Tunnelling between the Dirac continua in a constant electric field

1. The scattering problem

An electron of mass m and charge −e (e > 0) moves in a static, uniform electric field of magnitude E that points along −z. SI units are used. The force on the electron is F = eE along +z, and its potential energy is V = −Fz. The stationary Dirac equation at energy ε is

(c α·p + βmc² − Fz)Ψ = εΨ,

where the Hermitian 4×4 matrices α₁, α₂, α₃ and β anticommute with one another and square to 1. A change of ε amounts to a shift of the origin of z, so we set ε = 0. The transverse momentum p⊥ is conserved, and we take Ψ to be a plane wave in the transverse directions.

The matrix K = c α·p⊥ + βmc² anticommutes with α₃, and its square is Δ², where

Δ = m⊥c² = √(m²c⁴ + c²p⊥²).   (1)

Let χ₁ and χ₂ be orthonormal eigenvectors of α₃ with eigenvalue +1. The partners Kχₙ/Δ are then orthonormal eigenvectors with eigenvalue −1. On each pair (χₙ, Kχₙ/Δ), α₃ acts as the Pauli matrix σ₃ and K as Δσ₁. Both spin states therefore obey the same two-component equation,

(c p_z σ₃ + Δσ₁ − Fz)ψ = 0,   ψ = (a, b).   (2)

The local dispersion relation is (ε − V)² = (Fz)² = c²p_z² + Δ². For Fz < −Δ the electron is in the lower continuum, and for Fz > Δ it is in the upper one. In between, p_z is imaginary: the gap |ε − V| < m⊥c² is a barrier of width

d = 2Δ/(eE).

Introduce the dimensionless quantities

ξ = z√(F/(ħc)),   μ = Δ/√(ħcF),   λ = μ² = Δ²/(ħcF).   (3)

With p_z = −iħ d/dz, equation (2) becomes

da/dξ = iξa − iμb,   db/dξ = −iξb + iμa.   (4)

By (4), |a|² and |b|² have the same derivative, 2μ Im(a*b). The current j = c(|a|² − |b|²) is thus independent of ξ.

Outside the barrier the local wave numbers, in the variable ξ, are k = ±√(ξ² − μ²). For the wave whose k has the sign of ξ, the ratio b/a = μ/(ξ + k) tends to zero at large |ξ|; for the other wave a/b tends to zero. Far from the barrier, on either side, a is therefore the wave that carries current to the right and b the wave that carries current to the left. In the lower continuum the current is opposite to the wave number.

We define incoming and outgoing waves by the direction of their current. For incidence from the lower continuum nothing arrives from the right, so b → 0 as ξ → +∞. The transmission and reflection coefficients are

T = |a(+∞)|²/|a(−∞)|²,   R = |b(−∞)|²/|a(−∞)|²,   (5)

where the arguments ±∞ denote limits of the moduli.

2. First derivation: WKB waves joined at the turning points

Put y = ξ/μ = Fz/Δ, so that the barrier is |y| < 1, and form φ = (a + b)/√2 and η = i(a − b)/√2. With primes for d/dy, equation (4) turns into a system with real coefficients,

φ′ = λ(1 + y)η,   η′ = λ(1 − y)φ,   j = 2c Im(φ*η).   (6)

In this section we assume λ ≫ 1. Eliminating η gives

[φ′/(1 + y)]′ = λ²(1 − y)φ.

Insert φ = A exp(λS) and collect powers of λ. Order λ² gives S′² = 1 − y². Order λ gives

(A²)′S′/(1 + y) + A²[S′/(1 + y)]′ = 0,

so that A²S′/(1 + y) is constant. We drop the term of order λ⁰ and choose the normalization

A = |(1 + y)/(1 − y)|^(1/4).   (7)

By (6), the amplitude of η is 1/A to the same order.

These waves are singular at the turning points y = ±1, where (6) has to be solved separately. Near y = 1 use x = (2λ²)^(1/3)(1 − y). Up to terms of relative order λ^(−2/3), the equation for φ becomes Airy's equation, d²φ/dx² = xφ. Near y = −1 the function η obeys the same equation with x = (2λ²)^(1/3)(1 + y). In both cases x > 0 is the barrier side. With ζ = (2/3)|x|^(3/2), the Airy functions have the asymptotic forms

Bi(x) + i Ai(x) ≈ π^(−1/2)|x|^(−1/4) exp[i(ζ + π/4)]   (x → −∞),

Bi(x) ≈ π^(−1/2) x^(−1/4) exp(ζ),   Ai(x) ≈ (1/2)π^(−1/2) x^(−1/4) exp(−ζ)   (x → +∞).   (8)

At a small distance s = |y ∓ 1| from a turning point, the WKB exponent differs from ζ by a term of order λs^(5/2). For λ^(−2/3) ≪ s ≪ λ^(−2/5), |x| is large and this term is small. There A near y = 1, and 1/A near y = −1, are proportional to |x|^(−1/4), so the two kinds of solution can be matched.

Start on the right with the transmitted wave alone:

φ = A exp[i(θ + π/4)],   η = (i/A) exp[i(θ + π/4)],   θ = λ ∫ from 1 to y of √(w² − 1) dw.

Its current is j = 2c. By (8) it continues into the barrier as Bi + i Ai. The Bi part grows towards the left and the Ai part decays. Define the barrier integral

Λ = λ ∫ from −1 to 1 of √(1 − w²) dw = πλ/2,   (9)

in which the integral is the area of a half disc of unit radius. In the original variables, Λ is the integral of |p_z|/ħ across the gap. At the left edge the Ai part is smaller than the Bi part by a factor of order exp(−2Λ), and we drop it. Inside the barrier this leaves

φ = A exp[λ ∫ from y to 1 of √(1 − w²) dw],

η = −(1/A) exp(Λ) exp[−λ ∫ from −1 to y of √(1 − w²) dw].

Seen from y = −1, this η decays into the barrier, so it matches the function Ai of that turning point. The two forms of Ai in (8) then give, for y < −1,

η = −(2/A) exp(Λ) sin(ϑ + π/4),   ϑ = λ ∫ from y to −1 of √(w² − 1) dw.

The sine is a sum of two travelling waves η = (C/A) exp(±iϑ), each with |C| = exp(Λ). For these, (6) gives φ = ∓iCA exp(±iϑ) and j = ±2c|C|². The upper sign belongs to the incident wave, whose current is 2c exp(2Λ). Dividing the transmitted current by it, we obtain

T = exp(−2Λ) = exp(−πλ).   (10)

3. Second derivation: solution by a contour integral

Now let λ be any positive number. In (4) put a = f exp(iξ²/2) and b = g exp(iξ²/2), so that |a| = |f| and |b| = |g|. Then

df/dξ = −iμg,   dg/dξ + 2iξg = iμf.   (11)

The coefficients are linear in ξ, and Laplace's method applies. Write g as a superposition of exponentials along a path P in a complex variable u. The second equation of (11) then fixes f:

g(ξ) = ∫ h(u) exp(iξu) du,   f(ξ) = (1/μ) ∫ (u + 2ξ) h(u) exp(iξu) du.   (12)

The first equation of (11) requires

∫ (2 + iu² + 2iξu + iλ) h exp(iξu) du = 0.

Integrate the term containing ξ by parts. The condition is met if u h exp(iξu) vanishes at both ends of P and if 2u dh/du = i(u² + λ)h. The solution of this first-order equation is

h(u) = u^(iλ/2) exp(iu²/4),   (13)

with the branch −π < arg u < π. Take for P the ray from 0 to infinity along arg u = π/4. On it exp(iu²/4) is a decaying Gaussian, so the integrals converge for every real ξ and the end terms vanish.

Consider first ξ → +∞. The factor exp(iξu) confines the integrand to |u| of order 1/ξ. By Watson's lemma the leading term follows on replacing exp(iu²/4) by 1:

g ≈ Γ(1 + iλ/2)(−iξ)^(−1 − iλ/2),   f ≈ 2ξg/μ,

where −iξ = ξ exp(−iπ/2). Hence |g| ≈ |Γ(1 + iλ/2)| exp(−πλ/4)/ξ tends to zero, which is the boundary condition of the scattering problem. The identity |Γ(1 + iν)|² = πν/sinh(πν), valid for real ν, gives

|a(+∞)|² = (4/λ)|Γ(1 + iλ/2)|² exp(−πλ/2) = 4π/[exp(πλ) − 1].   (14)

Next let ξ = −ρ with ρ → +∞. The exponent iu²/4 − iρu has a saddle point at u = 2ρ. Replace P by two pieces: the ray P₁ from 0 to infinity along arg u = −3π/4, followed by the line P₂ given by u = 2ρ + t exp(iπ/4), with t running from −∞ to ∞. The pieces join at infinity in directions where the integrand has Gaussian decay, and the strip between them does not contain the branch cut. By Cauchy's theorem the integrals are unchanged.

On P₁ substitute u = ũ exp(−iπ), with ũ on P. The power u^(iλ/2) acquires the factor exp(πλ/2), while du and u + 2ξ both change sign. The contributions of P₁ are thus multiples of the solution on the other side of the barrier:

g₁(−ρ) = −exp(πλ/2) g(ρ),   f₁(−ρ) = exp(πλ/2) f(ρ).   (15)

On P₂ the exponent equals −iρ² − t²/4, so that

g₂(−ρ) = exp(iπ/4 − iρ²) ∫ [2ρ + t exp(iπ/4)]^(iλ/2) exp(−t²/4) dt.

For large ρ the power tends to (2ρ)^(iλ/2), which has unit modulus, and |g₂| tends to 2√π. The integral for f₂ contains the additional factor (u − 2ρ)/μ, which is proportional to t. Its leading term is odd in t and integrates to zero, leaving f₂ of order 1/ρ. Since g₁ also vanishes as 1/ρ, the end point supplies the incident wave and the saddle supplies the reflected wave:

|a(−∞)|² = exp(πλ)|a(+∞)|²,   |b(−∞)|² = 4π.

With (5) and (14),

T = exp(−πλ),   R = 1 − exp(−πλ).   (16)

The two coefficients were computed separately, and their sum is 1, as conservation of the current requires.

The limits that give (16) can be followed in the full solution (12), whose |a|² and |b|² are plotted across the barrier |ξ| < μ for λ = 1/2, in units of |a(−∞)|². On the left the incident and reflected waves interfere, so that |a|² oscillates about 1 and |b|² about R = 0.792 with slowly decreasing amplitude, while on the right |b|² tends to zero and |a|² to T = 0.208. The difference between the two curves is proportional to the current and equals T at every ξ.

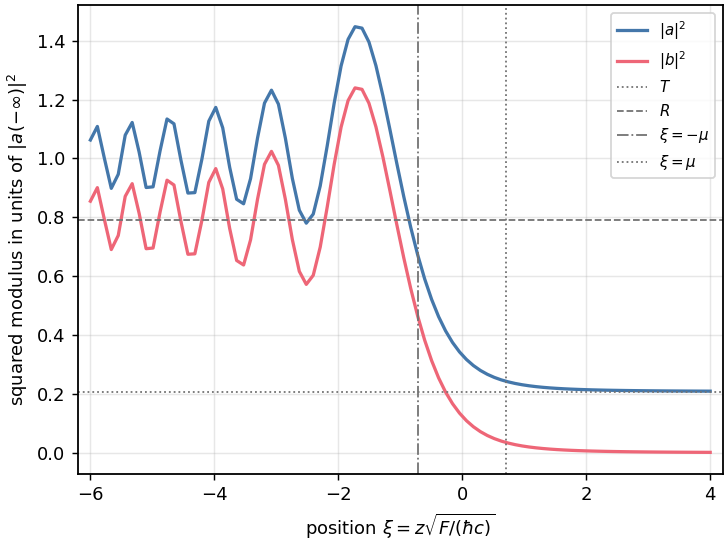

4. The Sauter exponent and its two-band form

Restoring the units in (10) or (16) gives

T = exp[−πc(m²c² + p⊥²)/(ħeE)] = exp(−πE_c/E) exp[−πcp⊥²/(ħeE)],   (17)

with the critical field

E_c = m²c³/(eħ) = 1.32 × 10¹⁸ V/m.

This field does the work mc² over the reduced Compton wavelength ħ/(mc). For electrons in vacuum at E = 0.1 E_c = 1.32 × 10¹⁷ V/m and p⊥ = 0, the barrier has the width d = 7.72 × 10⁻¹² m. The parameter λ is 10, and T = 2.27 × 10⁻¹⁴. Transverse momentum reduces T by a Gaussian factor, which equals exp(−1) at p⊥ = √(ħeE/(πc)) = 0.178 mc.

Both derivations apply to any Hamiltonian that reduces to (2). Take a model semiconductor with gap E_g, a constant velocity parameter v and one transverse direction, described by

H = v p_z σ₃ + v p⊥ σ₂ + (E_g/2)σ₁ − eEz.

A constant rotation of the Pauli matrices about the third axis brings it to the form (2), with c replaced by v and Δ² = (E_g/2)² + v²p⊥². Expanding the band energies about zero momentum gives the band-edge mass m* = E_g/(2v²). At p⊥ = 0 the transmission from the valence band to the conduction band is

T = exp[−π(E_g/2)²/(ħveE)] = exp[−π√(m*E_g³/8)/(ħeE)].   (18)

With the assumed parameters E_g = 1 eV and v = 1.0 × 10⁶ m/s, the model has m* = 0.0879 m and the critical field (E_g/2)²/(ħve) = 3.80 × 10⁸ V/m. In a field of 1.0 × 10⁸ V/m its barrier is 10 nm wide, λ = 3.80, and T = 6.57 × 10⁻⁶.

5. What each route assumes

Both routes describe a single particle in a prescribed, static, uniform field. The Hamiltonian contains no coupling to radiation or to other particles, and p⊥ is conserved. Both identify the incident wave by its current. This premise affects the result: choosing the left-hand wave of positive wave number instead would interchange the incident and reflected waves, and the ratio of current magnitudes would be T/R = 1/[exp(πλ) − 1].

The WKB route assumes in addition that λ ≫ 1, that is, E ≪ (m⊥/m)²E_c. It needs two simple turning points whose Airy regions are narrow compared with the barrier, so that the matching regions exist. The Airy length is the fraction (2λ²)^(−1/3) of the half-width, or 0.171 in the vacuum example. The route keeps two orders of the expansion in 1/λ and drops a wave of relative size exp(−2Λ). Its incident and reflected currents are consequently equal, and the difference 1 − R has to be supplied by current conservation. Its exponent (9) is determined by the potential between the turning points.

The contour route places no condition on λ > 0. It assumes that V is linear along the whole z axis, which makes the equation for h one of first order, and it takes the limits ξ → ±∞ at fixed λ. Its tools are Cauchy's theorem, Watson's lemma and the Gaussian integral at the saddle, whose corrections vanish in those limits. It yields T and R separately.

Since (16) coincides with (10), the terms dropped in the WKB route make no net change to T in a uniform field. Equation (17) therefore holds for the Dirac equation (2) at every field strength. At E = E_c and p⊥ = 0, where λ = 1 and the premise of the first route is not met, the second gives T = exp(−π) = 0.0432.